\section*{The parabolic band behind the direct-tunnelling exponent}

\textbf{Student.} The exponent for direct tunnelling through a gate oxide contains an effective mass. A mass describes the curvature of a band at its edge, but the tunnelling electron is below that edge all the way through the oxide. What entitles us to use the mass there?

\textbf{Lecturer.} An assumption: that the parabola which describes the band at its edge can be continued down to the energy of the electron. To see where it enters, we derive the exponent with the premises in view. The oxide fills $0<x<t$, with n-type silicon at $x<0$ and the gate at $x>t$. The interfaces are abrupt, the oxide holds no charge, and the image potential is left out. The oxide field then has a uniform magnitude $F$, and the voltage across the oxide is $V=Ft$. The gate is positive, and a conduction electron of the silicon crosses to it at constant energy $E$, with zero wave vector parallel to the interfaces.

Let $q>0$ be the elementary charge and $E_c(x)$ the conduction-band edge of the oxide. The depth of the electron below that edge is
\begin{equation}\label{eq:depth}
U(x)=E_c(x)-E=\phi-qFx,\qquad \phi_t\equiv U(t)=\phi-qV .
\end{equation}
The barrier $\phi$ is an energy, measured from $E$ at the silicon side. We require $qV<\phi$, so that $U$ is positive across the whole oxide and the barrier is a trapezoid.

\textbf{Student.} That is electrostatics, and no mass has appeared yet.

\textbf{Lecturer.} None appears in the next step either. In the WKB approximation the wave decays as $\exp(-\int\kappa\,dx)$, where $\kappa(U)$ is the decay constant that a uniform oxide would have at the depth $U$. The transmission probability $T$ contains the square of this factor, and $dU=-qF\,dx$, so
\begin{equation}\label{eq:wkb}
T\sim e^{-S},\qquad S=2\int_0^t\kappa\,dx=\frac{2}{qF}\int_{\phi_t}^{\phi}\kappa(U)\,dU .
\end{equation}
The sign $\sim$ means that $S$ is the leading term of $-\ln T$ in the WKB expansion in $\hbar$, with the prefactor left out.

The band enters when we choose $\kappa(U)$. Write $\varepsilon=E-E_c=-U$ for the energy measured from the edge, and assume $\varepsilon=\hbar^2k^2/2m$, where $k$ is the wave number along $x$ and $m$ is the band-edge mass of the oxide. Below the edge $k=i\kappa$, which gives
\begin{equation}\label{eq:kappa0}
\kappa_0(U)=\frac{\sqrt{2mU}}{\hbar}.
\end{equation}
The subscript $0$ marks the parabolic band. Since the integral of $U^{1/2}$ is $\tfrac23U^{3/2}$, Eq.~\eqref{eq:wkb} becomes
\begin{equation}\label{eq:S0}
S_0=\frac{4\sqrt{2m}}{3\hbar qF}\left[\phi^{3/2}-(\phi-qFt)^{3/2}\right].
\end{equation}
As $F\to0$ the bracket is $\tfrac32\phi^{1/2}qFt+O(F^2)$, and $S_0$ tends to $2t\sqrt{2m\phi}/\hbar$, the exponent of a rectangular barrier.

\textbf{Student.} So the parabola enters at one place, Eq.~\eqref{eq:kappa0}. But if the oxide obeys a Schr\"odinger equation with mass $m$, that equation holds at any depth. What is there to correct?

\textbf{Lecturer.} That Schr\"odinger equation describes a single band. An insulator also has a valence band, whose edge lies lower by the gap $E_g$. Take both edges at $k=0$. At $U=E_g$ the electron has the energy of the valence edge, where there is a state with $k=0$ that does not decay. Equation~\eqref{eq:kappa0} keeps growing with $U$ and contains no such state.

We drop the assumption by adopting a model with both edges, in which the two bands are coupled linearly in $k$:
\begin{equation}\label{eq:H}
H=\begin{pmatrix}E_c&\hbar vk\\ \hbar vk&E_c-E_g\end{pmatrix}.
\end{equation}
The constant $v$ has the dimension of a velocity. The condition $\det(H-E)=0$ reads
\begin{equation}\label{eq:disp}
\varepsilon\,(\varepsilon+E_g)=\hbar^2v^2k^2 .
\end{equation}
At $k=0$ its roots are $\varepsilon=0$ and $\varepsilon=-E_g$, the two edges.

\textbf{Student.} You have brought in a new parameter $v$. By choosing it you could make the correction anything you like.

\textbf{Lecturer.} The comparison fixes it, because both descriptions must have the same curvature at the conduction edge. For $|\varepsilon|\ll E_g$, Eq.~\eqref{eq:disp} gives $\varepsilon=\hbar^2v^2k^2/E_g$ to leading order. This equals $\hbar^2k^2/2m$ if $v^2=E_g/2m$. With that value,
\begin{equation}\label{eq:nonpar}
\varepsilon\left(1+\frac{\varepsilon}{E_g}\right)=\frac{\hbar^2k^2}{2m}.
\end{equation}
Putting $\varepsilon=-U$ and $k=i\kappa$, we find for $0<U<E_g$
\begin{equation}\label{eq:kappa}
\kappa(U)=\frac{1}{\hbar}\sqrt{2mU\left(1-\frac{U}{E_g}\right)}=\kappa_0(U)\sqrt{1-\frac{U}{E_g}} .
\end{equation}
This decay constant vanishes at both edges and has its maximum at midgap. It is smaller than $\kappa_0$ throughout the gap, and it tends to $\kappa_0$ when $E_g\to\infty$ at fixed $m$ and $U$. Within this model, assuming a parabolic band amounts to setting $U/E_g$ to zero.

\textbf{Student.} Equation~\eqref{eq:wkb} was written for a wave with one component. Yours has two, and the band edges depend on position. Why may you put the new $\kappa$ into the old integral?

\textbf{Lecturer.} We can repeat the WKB step for the matrix. Let the field tilt both edges together, so that $E_g$ and $v$ are constant, and require $\phi<E_g$, so that the electron stays inside the gap and meets no turning point. Replace $k$ by $-i\,d/dx$ in Eq.~\eqref{eq:H} and try $\psi=\chi(x)\,e^{-W(x)/\hbar}$, with a two-component amplitude $\chi$. The operator $\hbar k$ acting on $\psi$ gives $(iW'\chi-i\hbar\chi')\,e^{-W/\hbar}$. At leading order in $\hbar$ the term in $\chi'$ drops out, leaving
\begin{equation}\label{eq:eikonal}
\begin{pmatrix}U&ivW'\\ ivW'&U-E_g\end{pmatrix}\chi=0 .
\end{equation}
A nonzero $\chi$ requires a vanishing determinant, that is, $v^2W'^2=U(E_g-U)$. With $v^2=E_g/2m$ the decaying solution has $W'=\hbar\kappa$, with $\kappa$ from Eq.~\eqref{eq:kappa}. Both components share the exponential factor, so Eq.~\eqref{eq:wkb} stands. From here on, $S$ without a subscript is the exponent with this two-band $\kappa$.

\textbf{Student.} Then the first correction should come from expanding the square root in Eq.~\eqref{eq:kappa}.

\textbf{Lecturer.} To first order in $U/E_g$ that expansion gives $\kappa=\kappa_0\,(1-U/2E_g)$. Write
\begin{equation}\label{eq:split}
S=S_0-\Delta_1-R,
\end{equation}
where $\Delta_1$ is the term of first order in $1/E_g$ and $R$ is everything that remains. Then
\begin{equation}\label{eq:D1}
\begin{split}
\Delta_1&=\frac{2}{qF}\int_{\phi_t}^{\phi}\kappa_0(U)\,\frac{U}{2E_g}\,dU
=\frac{\sqrt{2m}}{\hbar qFE_g}\int_{\phi_t}^{\phi}U^{3/2}\,dU\\
&=\frac{2\sqrt{2m}}{5\hbar qFE_g}\left[\phi^{5/2}-(\phi-qFt)^{5/2}\right].
\end{split}
\end{equation}
It is positive, so it lowers the exponent and raises $e^{-S}$. Dividing by Eq.~\eqref{eq:S0} gives
\begin{equation}\label{eq:rel}
\frac{\Delta_1}{S_0}=\frac{\bar U}{2E_g},\qquad
\bar U=\frac{\int_{\phi_t}^{\phi}U^{3/2}\,dU}{\int_{\phi_t}^{\phi}U^{1/2}\,dU}
=\frac35\,\frac{\phi^{5/2}-\phi_t^{5/2}}{\phi^{3/2}-\phi_t^{3/2}} .
\end{equation}
The energy $\bar U$ is the mean depth below the band edge, each depth being weighted by its contribution to $S_0$. The mass has cancelled from the ratio, and at fixed $V$ so has the thickness.

\textbf{Student.} I would expect the correction to vanish at low field, where the barrier is a plain rectangle.

\textbf{Lecturer.} It is largest there. The error concerns how far the electron is below the edge, and as $F\to0$ it is at the full depth $\phi$ everywhere. Then $\bar U\to\phi$ and $\Delta_1/S_0\to\phi/2E_g$. Raising the voltage extends the range of the average to smaller depths, so $\bar U$ falls steadily. At the end of the trapezoidal range, $qV\to\phi$, it reaches $3\phi/5$. Hence
\begin{equation}\label{eq:range}
\frac{3\phi}{10E_g}<\frac{\Delta_1}{S_0}<\frac{\phi}{2E_g}\qquad\text{for }0<qV<\phi ,
\end{equation}
and no voltage in this range removes the correction.

\textbf{Student.} How large is it for 1.5 nm of SiO$_2$ on n-type silicon, with 1 V across the oxide?

\textbf{Lecturer.} We represent the oxide by a model with three assumed round parameters: a barrier $\phi=$ 3 eV, a band-edge mass $m$ of 0.5 times the free-electron mass, and a gap $E_g=$ 9 eV. All the numbers that follow belong to this model and are not measured properties of SiO$_2$.

The field is 0.667 V/nm. The depth falls from 3 eV at the silicon to $\phi_t=$ 2.0 eV at the gate, so the conditions $qV<\phi<E_g$ are met. Equation~\eqref{eq:S0} gives $S_0=$ 17.15. The mean depth is $\bar U=$ 2.52 eV, and Eq.~\eqref{eq:D1} gives $\Delta_1=$ 2.40. That is 14.0 per cent of $S_0$, between the limits of 10.0 and 16.7 per cent set by Eq.~\eqref{eq:range}.

\textbf{Student.} That is less than a fifth. I could call it a modest correction and keep the parabola.

\textbf{Lecturer.} For the exponent you could. But the transmission depends on the exponential of $S$, so what counts for it is the absolute change of $S$. The first correction multiplies $e^{-S_0}$ by $e^{\Delta_1}$, which is 11.0 here, more than a factor of ten. There are two separate conditions. The relative change of the exponent is small when $\Delta_1\ll S_0$, whereas the relative change of the exponential is small when $\Delta_1\ll1$. With $S_0$ larger than one, the second is the stricter, and our model violates it.

\textbf{Student.} Then I distrust the expansion. Your parameter $U/E_g$ runs from 0.333 down to 0.222 across the oxide. If the first term changes the answer by more than a factor of ten, the remainder might change it as much again.

\textbf{Lecturer.} We can bound the remainder without expanding further. Put $y=U/E_g$. Because $y=(1-\sqrt{1-y})(1+\sqrt{1-y})$, we have the identity
\begin{equation}\label{eq:identity}
\begin{split}
1-\frac y2-\sqrt{1-y}&=\frac12\left(1-\sqrt{1-y}\right)^2=\frac y2\,g(y),\\
g(y)&=\frac{1-\sqrt{1-y}}{1+\sqrt{1-y}} .
\end{split}
\end{equation}
The left side of the first line is the amount by which the first-order expansion exceeds $\kappa/\kappa_0$. Therefore
\begin{equation}\label{eq:R}
R=\frac{2}{qF}\int_{\phi_t}^{\phi}\kappa_0(U)\,\frac{U}{2E_g}\,g\!\left(\frac{U}{E_g}\right)dU .
\end{equation}
The integrand is the positive integrand of $\Delta_1$ multiplied by $g$. As $y$ goes from $0$ to $1$, the numerator of $g$ rises and its denominator falls, so $g$ increases from $0$ to $1$. Replacing $g$ by its values at the two ends of the range gives
\begin{equation}\label{eq:bound}
g(\phi_t/E_g)\,\Delta_1<R<g(\phi/E_g)\,\Delta_1 .
\end{equation}
The remainder thus acts in the same direction as the first correction and is smaller than it. In our model it lies between 0.151 and 0.242, so it can multiply the exponential by a further factor of at most 1.27.

\textbf{Student.} The integral of Eq.~\eqref{eq:kappa} looks elementary. A closed form would test both the correction and your bound.

\textbf{Lecturer.} Substitute $U=E_g\sin^2\theta$ with $0<\theta<\pi/2$. Then $\kappa=\sqrt{2mE_g}\,\sin\theta\cos\theta/\hbar$ and $dU=2E_g\sin\theta\cos\theta\,d\theta$. Using $8\sin^2\theta\cos^2\theta=1-\cos4\theta$, we obtain
\begin{equation}\label{eq:closed}
S=\frac{\sqrt{2m}\,E_g^{3/2}}{2\hbar qF}\left[\theta-\frac14\sin4\theta\right]_{\theta_t}^{\theta_s},
\end{equation}
where $\sin^2\theta_s=\phi/E_g$ and $\sin^2\theta_t=\phi_t/E_g$. For small $\theta$ the leading term of the bracketed function is $8\theta^3/3$, and that of $\theta$ is $\sqrt{U/E_g}$, which returns Eq.~\eqref{eq:S0}.

For our parameters $S=$ 14.56, compared with $S_0-\Delta_1=$ 14.76. The remainder is $R=$ 0.200, inside the bounds of Eq.~\eqref{eq:bound}. The first correction supplies 92 per cent of the whole change $S_0-S$. The whole change multiplies the exponential by 13.4, against 11.0 at first order.

\textbf{Student.} You left a prefactor out of $T$, and changing the band changes the prefactor too. It might undo your factor.

\textbf{Lecturer.} The factors I quoted are ratios of exponentials, and they assign no value to the prefactor. We can still separate the two by their dependence on thickness. In the variable $\xi=x/t$ the depth is $U=\phi-qV\xi$, and $\hbar k$ becomes $-i(\hbar/t)\,d/d\xi$. At fixed $V$, the wave equation in the oxide contains $\hbar$ and $t$ through the single combination $\hbar/t$, for either band model. The WKB expansion is therefore an expansion in $\hbar/t$. Its leading term is
\begin{equation}\label{eq:scaled}
S=2t\int_0^1\kappa(\phi-qV\xi)\,d\xi ,
\end{equation}
which is proportional to $t$, while the leading amplitude is a function of $\xi$ with no $t$ in it. With the electrode states held fixed, the leading prefactor is built from that amplitude at $\xi=0$ and $\xi=1$, so it is independent of $t$.

At 1 V our $\Delta_1$ grows by 1.60 for each nanometre of oxide. A factor independent of $t$ cannot cancel $e^{\Delta_1}$ over a range of thicknesses.

\textbf{Student.} You also chose a particular Hamiltonian. How much of the result belongs to that choice?

\textbf{Lecturer.} Take any band whose dispersion can be written as
\begin{equation}\label{eq:general}
\frac{\hbar^2k^2}{2m}=\varepsilon\,(1+a\varepsilon+\dots),
\end{equation}
with a series that converges for $|\varepsilon|\le\phi$ and a bracket that stays positive between $\varepsilon=-\phi$ and $\varepsilon=0$. Setting $\varepsilon=-U$ gives $\kappa=\kappa_0\,(1-aU/2+\dots)$. The first correction is then Eq.~\eqref{eq:D1} with $a$ in place of $1/E_g$. Its form, including the power $5/2$, is common to all such bands, and $\Delta_1$ has the sign of $a$.

What the two-band model adds is the value $a=1/E_g$, read from Eq.~\eqref{eq:nonpar}, together with the bound \eqref{eq:bound} and the closed form \eqref{eq:closed}. The size of the effect depends on that value. With the other parameters unchanged, assumed gaps of 8 eV and 10 eV would give $e^{\Delta_1}=$ 14.9 and 8.66, respectively.

\textbf{Student.} Then I can avoid all this. Since $S_0$ is proportional to $\sqrt m$, I keep Eq.~\eqref{eq:S0} and adjust the mass until it gives the right exponent.

\textbf{Lecturer.} At one voltage you can. The mass you need is
\begin{equation}\label{eq:mfit}
m_{\mathrm{fit}}=m\left(\frac{S}{S_0}\right)^2=m\left[1-\frac{\bar U}{E_g}+O(E_g^{-2})\right].
\end{equation}
By Eq.~\eqref{eq:scaled} the ratio $S/S_0$ does not depend on $t$, so this mass also works for every thickness at that voltage. In our model at 1 V, the first form in Eq.~\eqref{eq:mfit} gives 0.360 free-electron masses, although the band-edge mass is 0.5. Agreement with the parabolic formula over a series of thicknesses at one oxide voltage therefore does not show that the fitted mass is the band-edge mass.

The fitted mass does depend on the voltage. The ratio $S/S_0$ is the average of $\sqrt{1-U/E_g}$ over the range from $\phi_t$ to $\phi$, with weight $\kappa_0$. Raising $V$ adds smaller depths, where this square root is larger, so $m_{\mathrm{fit}}$ rises steadily with $V$. It is $m(1-\phi/E_g)$, or 0.333 free-electron masses, as $V\to0$, and it is 0.383 free-electron masses at 2 V. With $\phi$ fixed, no single mass reproduces the exponent at two different voltages.

\textbf{Student.} Those masses differ by less than a fifth. How wrong am I if I fit at 1 V and keep that mass?

\textbf{Lecturer.} Call your exponent $S_{\mathrm{fit}}$: it is Eq.~\eqref{eq:S0} with that fixed mass. At $t=$ 1.5 nm the four exponents compare as follows.

\begin{center}
\begin{tabular}{ccccc}
\hline
$V$ (V) & $S_0$ & $S_0-\Delta_1$ & $S$ & $S_{\mathrm{fit}}$\\
\hline
$\to0$ & 18.82 & 15.69 & 15.37 & 15.97\\
1 & 17.15 & 14.76 & 14.56 & 14.56\\
2 & 15.20 & 13.44 & 13.31 & 12.90\\
\hline
\end{tabular}
\end{center}

Your exponential $e^{-S_{\mathrm{fit}}}$ is 0.547 times the two-band one as $V\to0$, and 1.51 times it at 2 V. It is too small below the fitting voltage and too large above it.

Compared with the two-band exponent $S$, the parabolic $S_0$ is too large over the whole trapezoidal range, most of all at low voltage, while $S_0-\Delta_1$ stays just above $S$. The figure shows these exponents and $S_{\mathrm{fit}}$ against $V$ at $t=$ 1.5 nm, for our model with $\phi=$ 3 eV, $E_g=$ 9 eV and a band-edge mass of 0.5 free-electron masses. Your $S_{\mathrm{fit}}$ falls more steeply than $S$ and crosses it at the fitting voltage of 1 V.

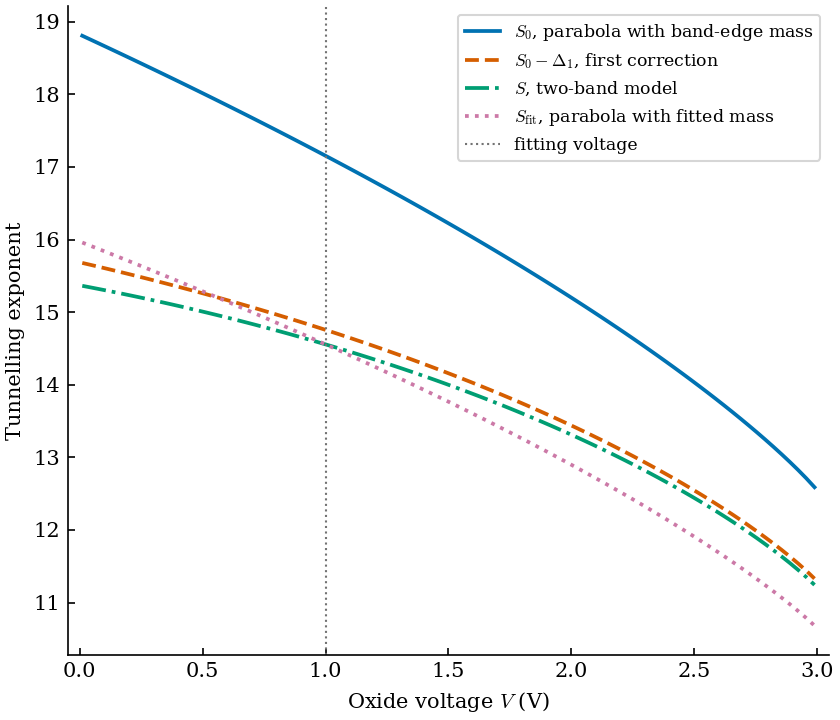

The error shows in the slope even at the fitting voltage. Put $F=V/t$ in Eq.~\eqref{eq:wkb} and differentiate at fixed $t$. The voltage appears in the factor $1/V$ and in the lower limit $\phi_t$, so for any $\kappa(U)$ and its exponent
\begin{equation}\label{eq:slope}
\sigma\equiv-\frac{dS}{dV}=\frac{S-2t\,\kappa(\phi_t)}{V}.
\end{equation}
At 1 V the parabola with the band-edge mass gives $\sigma=$ 1.79 per volt. The first correction lowers this to 1.09 per volt, and the two-band closed form gives 1.00 per volt. Your fitted parabola gives 1.51 per volt, which is 51 per cent above the two-band slope at the very point where the exponents agree.

\textbf{Student.} The first correction takes 39 per cent off the slope but 14 per cent off the exponent. Why should the slope suffer more?

\textbf{Lecturer.} The low-field limit shows the reason. Expanding Eq.~\eqref{eq:scaled} in $V$ gives $S=2t\kappa(\phi)-qVt\,\kappa'(\phi)+O(V^2)$, where the prime now denotes $d/dU$. The exponent measures $\kappa$, and the slope measures its derivative. The parabolic term in $\kappa$ goes as $U^{1/2}$ and the correction as $U^{3/2}$, so differentiation triples the relative size of the correction. As $V\to0$, to first order in $1/E_g$,
\begin{equation}\label{eq:three}
\frac{S}{S_0}=1-\frac{\phi}{2E_g},\qquad \frac{\sigma}{\sigma_0}=1-\frac{3\phi}{2E_g},
\end{equation}
where $\sigma_0$ is the parabolic slope. A change of mass multiplies the exponent and its slope by the same factor, so it cannot reproduce both corrections.

\textbf{Student.} Then what replaces Eq.~\eqref{eq:S0}, and under which premises?

\textbf{Lecturer.} For a uniform field without image potential, elastic crossing at zero parallel wave vector, leading WKB order, and the two-band oxide of Eq.~\eqref{eq:H} with $qFt<\phi<E_g$,
\begin{equation}\label{eq:final}
\begin{split}
T\sim\exp\Bigl\{&-\frac{4\sqrt{2m}}{3\hbar qF}\left[\phi^{3/2}-(\phi-qFt)^{3/2}\right]\\
&+\frac{2\sqrt{2m}}{5\hbar qFE_g}\left[\phi^{5/2}-(\phi-qFt)^{5/2}\right]+R\Bigr\},
\end{split}
\end{equation}
with $R$ positive and bounded by Eq.~\eqref{eq:bound}. For our model oxide, 1.5 nm thick with 1 V across it, the second term lowers the exponent from 17.15 to 14.76 and multiplies the exponential by 11.0. The remainder multiplies it by a further 1.22.